# Supply energy of low-swing signalling on a differential pair

## Problem

Two parallel copper wires, each 2 mm long, carry one bit as a differential signal. Each wire swings between 0 and $V_s$ = 0.15 V, and the main supply is at $V_{dd}$ = 0.75 V. The pair is a model: each wire has an assumed capacitance to ground of 0.1 fF/µm, and the capacitance between the wires is an assumed 0.05 fF/µm.

(a) Find the energy drawn per transition when the low swing is fed from the main supply through a series regulator, and when it is fed from a dedicated supply at $V_s$. Compare both with full swing. Derive the result in two independent ways.

(b) State what each derivation assumes.

(c) Evaluate the energies, and compare them with a full-swing single-ended wire and with a dedicated supply that is itself fed by a converter.

## Conventions

Let $C_g$ be the total capacitance of one wire to ground and $C_c$ the total capacitance between the wires. The wire voltages $v_1$ and $v_2$ are measured from ground. The two logic states are

$$
(v_1,v_2)=(0,V_s)\quad\text{and}\quad(v_1,v_2)=(V_s,0).
$$

The swing $V_s$ is thus that of each wire, while the difference $v_1-v_2$ moves from $-V_s$ to $+V_s$, a change of $2V_s$.

At $t=0$ wire 1 is switched from ground to the feed, and at the same instant wire 2 is switched from the feed to ground. The pair has settled before the transition and settles again after it. The opposite transition follows by exchanging the labels 1 and 2.

Supply energy means the energy delivered at the terminals of the named supply,

$$
E=\int_0^\infty V_{\text{supply}}\,i_{\text{supply}}\,dt ,
$$

with the current counted positive when it leaves the positive terminal. Three arrangements are compared:

- **M, main supply:** a series regulator takes current at $V_{dd}$ and passes the same current on at $V_s$. It has no current path to ground.
- **D, dedicated supply:** an ideal source at $V_s$ feeds the drivers.
- **F, full swing:** the drivers connect the same wires to $V_{dd}$ and ground, so that each wire swings through $V_{dd}$.

## (a) First derivation: charge conservation

The charge on wire 1 is

$$
q_1=C_g v_1+C_c(v_1-v_2).
$$

Before the transition $v_1=0$ and $v_2=V_s$, hence $q_1=-C_cV_s$. After it $v_1=V_s$ and $v_2=0$, hence $q_1=(C_g+C_c)V_s$. The increase is

$$
\Delta q_1=(C_g+2C_c)V_s\equiv C\,V_s,\qquad C=C_g+2C_c .
$$

The coupling capacitance counts twice because the voltage across it changes by $2V_s$.

From $t=0$ onward, the feed is the one conducting connection to wire 1, so the charge $CV_s$ passes through the feed. Wire 2 is connected to ground during this time and takes no charge from the feed.

In arrangement M the regulator passes its input current on unchanged. The main supply therefore delivers the charge $CV_s$ at the constant voltage $V_{dd}$:

$$
E_M=C\,V_s\,V_{dd}.
$$

In arrangement D the same charge leaves a source at $V_s$:

$$
E_D=C\,V_s^2 .
$$

For full swing, the charge is $CV_{dd}$ and the supply voltage is $V_{dd}$:

$$
E_F=C\,V_{dd}^2 .
$$

Division gives the comparison asked for:

$$
\boxed{\frac{E_M}{E_F}=\frac{V_s}{V_{dd}},\qquad \frac{E_D}{E_F}=\left(\frac{V_s}{V_{dd}}\right)^2}
$$

The energy drawn, relative to full swing, is linear in $V_s/V_{dd}$ for the main supply and quadratic for the dedicated one. The fractions saved are $1-V_s/V_{dd}$ and $1-(V_s/V_{dd})^2$.

**One wire charged alone.** If wire 2 stays at ground, then $q_1=C_1v_1$ with $C_1=C_g+C_c$. Charging wire 1 from 0 to $V_s$ takes the charge $C_1V_s$. The main supply delivers $C_1V_sV_{dd}$ and the dedicated supply $C_1V_s^2$, so both ratios are the same as for the pair.

## (a) Second derivation: transient and energy balance

This route finds the supply energy by adding up where it goes: into the capacitances, the resistances and the regulator.

Let each wire be driven through a resistance $R$. In arrangements M and D, the upper end of the resistance of wire 1 is at $V_s$. Kirchhoff's current law at the two wires gives

$$
C_g\dot v_1+C_c(\dot v_1-\dot v_2)=\frac{V_s-v_1}{R},
$$

$$
C_g\dot v_2+C_c(\dot v_2-\dot v_1)=-\frac{v_2}{R}.
$$

**Solution.** Add the equations. The sum $S=v_1+v_2$ obeys

$$
RC_g\dot S=V_s-S,\qquad S(0)=V_s,
$$

so $S=V_s$ at all later times. Subtract the second equation from the first. The difference $d=v_1-v_2$ obeys

$$
R(C_g+2C_c)\,\dot d=V_s-d,\qquad d(0)=-V_s .
$$

With $C=C_g+2C_c$ and $\tau=RC$, the solution is $d=V_s(1-2e^{-t/\tau})$. Hence

$$
v_1=\frac{S+d}{2}=V_s\left(1-e^{-t/\tau}\right),\qquad v_2=\frac{S-d}{2}=V_s\,e^{-t/\tau}.
$$

The current into wire 1 and the current out of wire 2 are equal:

$$
i=\frac{V_s-v_1}{R}=\frac{v_2}{R}=\frac{V_s}{R}\,e^{-t/\tau}.
$$

**Stored energy.** The capacitances hold

$$
U=\tfrac12C_g(v_1^2+v_2^2)+\tfrac12C_c(v_1-v_2)^2 .
$$

In both logic states this equals $\tfrac12(C_g+C_c)V_s^2$. Therefore $\Delta U=0$, and all the energy drawn in a transition becomes heat.

**Heat in the resistances.** The two resistances together dissipate

$$
Q_R=2\int_0^\infty i^2R\,dt
=\frac{2V_s^2}{R}\int_0^\infty e^{-2t/\tau}dt
=\frac{V_s^2\tau}{R}=C\,V_s^2 .
$$

Half of this arises in the path of the rising wire and half in that of the falling wire.

**Heat in the regulator.** In arrangement M the regulator carries $i$ across the voltage $V_{dd}-V_s$:

$$
Q_{\text{reg}}=(V_{dd}-V_s)\int_0^\infty i\,dt
=(V_{dd}-V_s)\frac{V_s\tau}{R}
=C\,V_s(V_{dd}-V_s).
$$

**Balance.** Arrangement D has no regulator, so

$$
E_D=\Delta U+Q_R=C\,V_s^2 .
$$

In arrangement M,

$$
E_M=\Delta U+Q_R+Q_{\text{reg}}
=C\,V_s^2+C\,V_s(V_{dd}-V_s)=C\,V_s\,V_{dd}.
$$

Full swing is arrangement D with $V_s$ replaced by $V_{dd}$, which gives $E_F=CV_{dd}^2$. The ratios are again $V_s/V_{dd}$ and $(V_s/V_{dd})^2$. The difference between the two low-swing energies, $E_M-E_D=CV_s(V_{dd}-V_s)$, is the heat in the regulator.

**One wire charged alone.** With wire 2 at ground, $v_1=V_s(1-e^{-t/\tau_1})$ and $\tau_1=RC_1$. The resistance dissipates $\tfrac12C_1V_s^2$, and the capacitance stores a further $\tfrac12C_1V_s^2$. Their sum is the $C_1V_s^2$ drawn from the dedicated supply. The regulator adds $C_1V_s(V_{dd}-V_s)$, which brings the energy from the main supply to $C_1V_sV_{dd}$.

## (b) What each route assumes

**Both routes** assume:

- capacitances that depend on neither voltage nor time;
- constant supply voltages;
- complete settling before and after the transition;
- no leakage and no steady receiver current;
- a regulator whose input and output currents are equal;
- simultaneous switching of the two wires.

The energy for switching the driver transistors themselves is not counted.

**The first route** adds charge conservation and the premise that the feed is the one conducting connection to the rising wire. It uses the initial and final states alone. The path resistances may therefore be unequal, nonlinear or distributed along the wires, provided that the wires reach the stated final voltages. This route does not say where the heat arises.

**The second route** adds energy conservation and a specific circuit: equal, constant resistances in front of lumped capacitances, with no inductance. In return it gives the waveforms and the division of the heat. The value of $R$ sets $\tau$ but cancels from every energy.

**Why simultaneous switching matters.** Suppose that wire 2 is first discharged to ground while wire 1 is still grounded. The feed delivers nothing in this step, and it ends with $q_1=0$. Wire 1 is then connected to the feed and takes the charge $(C_g+C_c)V_s$. The switched capacitance is now $C_g+C_c$ instead of $C_g+2C_c$. If the full-swing pair is switched in the same order, this factor cancels and the two boxed ratios are unchanged.

## (c) Numerical values and comparisons

The model wires have $C_g$ = 200 fF and $C_c$ = 100 fF, so the switched capacitance is $C$ = 400 fF. The swing ratio is $V_s/V_{dd}$ = 0.200.

| Arrangement | Energy per transition | Value (fJ) | Relative to full swing | Fraction saved |
|---|---|---|---|---|
| F, full swing | $CV_{dd}^2$ | 225 | 1 | 0 |
| M, main supply | $CV_sV_{dd}$ | 45 | 0.200 | 0.800 |
| D, dedicated supply | $CV_s^2$ | 9 | 0.0400 | 0.960 |

In arrangement M the regulator dissipates 36 fJ of the energy drawn, and the resistances dissipate 9 fJ.

**Comparison with a single-ended wire.** Let wire 1 alone carry the bit at full swing, with wire 2 kept at ground. A rising transition draws $(C_g+C_c)V_{dd}^2$. A falling transition draws nothing, because wire 1 then discharges to ground. The two alternate, so the mean per transition is

$$
E_1=\tfrac12(C_g+C_c)V_{dd}^2 ,
$$

which is 84.4 fJ here. The differential pair draws energy on every transition, and its ratio to this reference is

$$
\frac{E_M}{E_1}=\frac{2(C_g+2C_c)}{C_g+C_c}\,\frac{V_s}{V_{dd}},\qquad
\frac{E_D}{E_1}=\frac{2(C_g+2C_c)}{C_g+C_c}\left(\frac{V_s}{V_{dd}}\right)^2 .
$$

The values are 0.533 and 0.107. The dependence on swing is still linear and quadratic, but the prefactor lies between 2, for $C_c=0$, and 4, for $C_g=0$. The low-swing pair in this model draws less than the single-ended wire with either feed.

**Dedicated supply fed by a converter.** Suppose that a converter produces $V_s$ from the main supply with efficiency $\eta$, defined as output energy divided by input energy. The main supply then delivers

$$
E_{\text{conv}}=\frac{C\,V_s^2}{\eta}.
$$

This is less than $E_M=CV_sV_{dd}$ when

$$
\eta>\frac{V_s}{V_{dd}} .
$$

The threshold is the efficiency of the series regulator, $E_D/E_M=V_s/V_{dd}$. For an assumed $\eta$ = 0.8 the condition is met, and the main supply delivers 11.2 fJ per transition. If $\eta$ does not depend on $V_s$, the energy drawn from the main supply remains quadratic in the swing.

The condition $\eta>V_s/V_{dd}$ marks where the converter's parabola lies below the regulator's straight line, as the plot of the energies per transition against the swing shows for $V_{dd}$ = 0.75 V, $C$ = 400 fF and $\eta$ = 0.8. The two cross at $V_s=\eta V_{dd}$ = 0.600 V, and above this swing the converter draws more than the series regulator. The energy from the ideal dedicated supply stays below both until it meets the regulator's line at full swing.

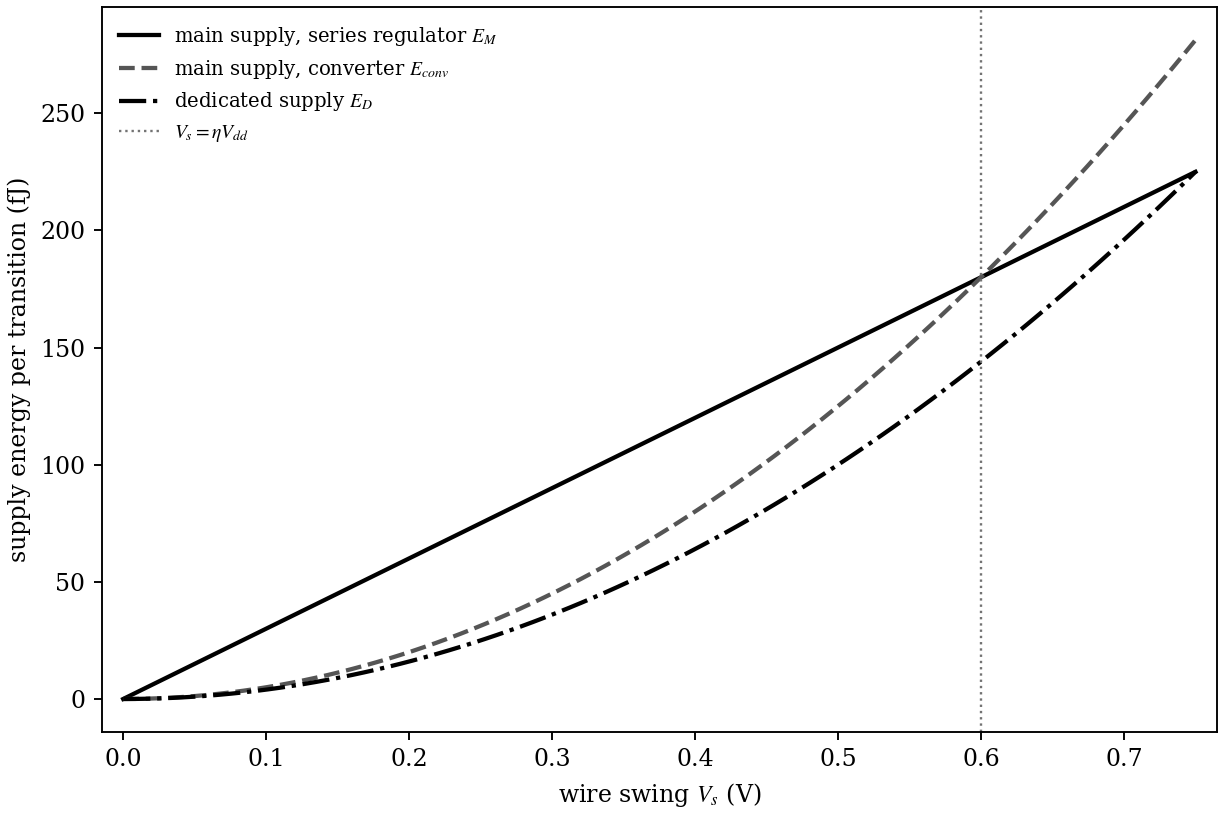

